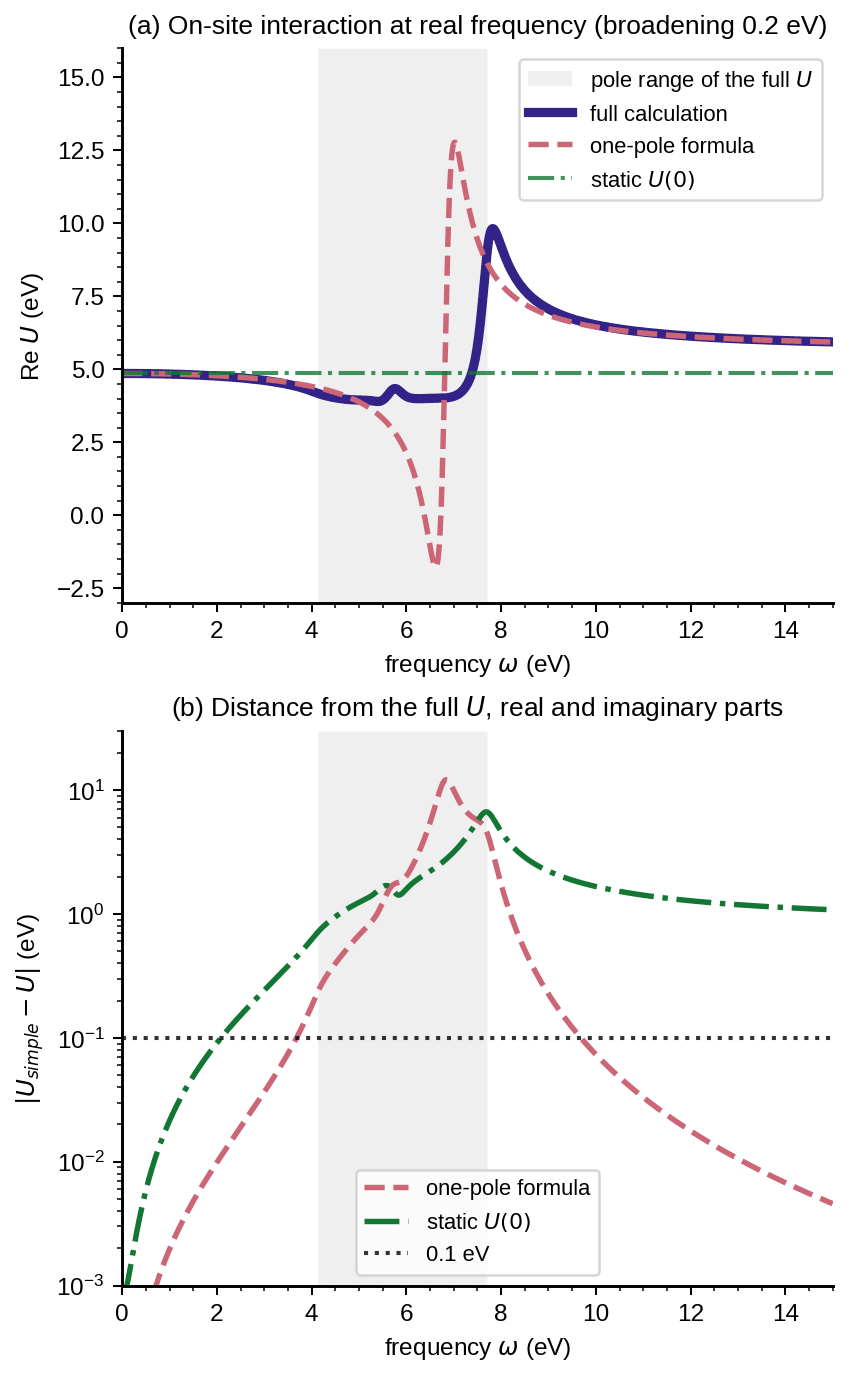

**Need.** A real-frequency solver for a half-filled target band calls for the complex on-site interaction $U(\omega)$ from 0 to 15 eV, within 0.1 eV of constrained RPA. The system is a model chain with one $d$ and one ligand $p$ orbital per cell, on a 50-cell ring with 0.2 eV broadening. Where can the full calculation be replaced by

$$U_1(z)=U_{\rm bare}+\frac{\mathcal M}{z^2-\bar\Omega^2},\qquad z=\omega+0.2i\ \text{eV}?$$

Here $U_{\rm bare}=5.71$ eV is the unscreened value, $\mathcal M=39.72$ eV³ the total pole strength, and $\bar\Omega=6.82$ eV is fixed by matching $U(0)$.

**Lower limit.** In panel (b), follow the salmon curve from the left to the dotted line, then do the same for the green one. At 2 eV the single pole has cut the static error roughly ninefold. Both errors begin as $\omega^2$, so if that law held, the usable range would grow threefold. The two crossings show a stretch of less than two. Higher powers of $\omega$ take over because the true poles start at 4.13 eV, far below $\bar\Omega$.

**Upper limit.** On the right, only the salmon curve returns below the dotted line. The formula has the exact $1/z^2$ tail, so its leading error falls as $1/z^4$. The static error instead levels off towards $U_{\rm bare}-U(0)=0.85$ eV, and no higher cutoff will rescue it.

**Can the window reach into the grey band?** In panel (a) the real parts cross near 4.9 eV. Directly below, in panel (b), the salmon error is still about 0.6 eV. With the real parts equal, all of it is imaginary: the full $U$ absorbs energy through excitations out of the filled band, while the single pole has only a weak broadening tail there. A fit judged on Re $U$ alone would pass this point wrongly.

**Choice.**

| $\omega$ (eV) | use |
|---|---|
| 0–3 | one-pole formula |
| 3–11 | full calculation |
| 11–15 | one-pole formula |

**Margin.** At both joins the salmon curve lies below 0.04 eV, leaving a factor of at least 2.5 against the tolerance. In frequency, the lower join sits more than 0.5 eV inside its crossing and the upper one more than 1 eV. The expensive grid shrinks from 15 to 8 eV.

If the solver can work with static $U(0)$ below 3 eV, check the green curve at that join first: it is already more than twice over tolerance.

The margin measures fidelity to constrained RPA; the vertex corrections which that method omits are a separate error. For another material or broadening, redraw panel (b) before reusing the joins.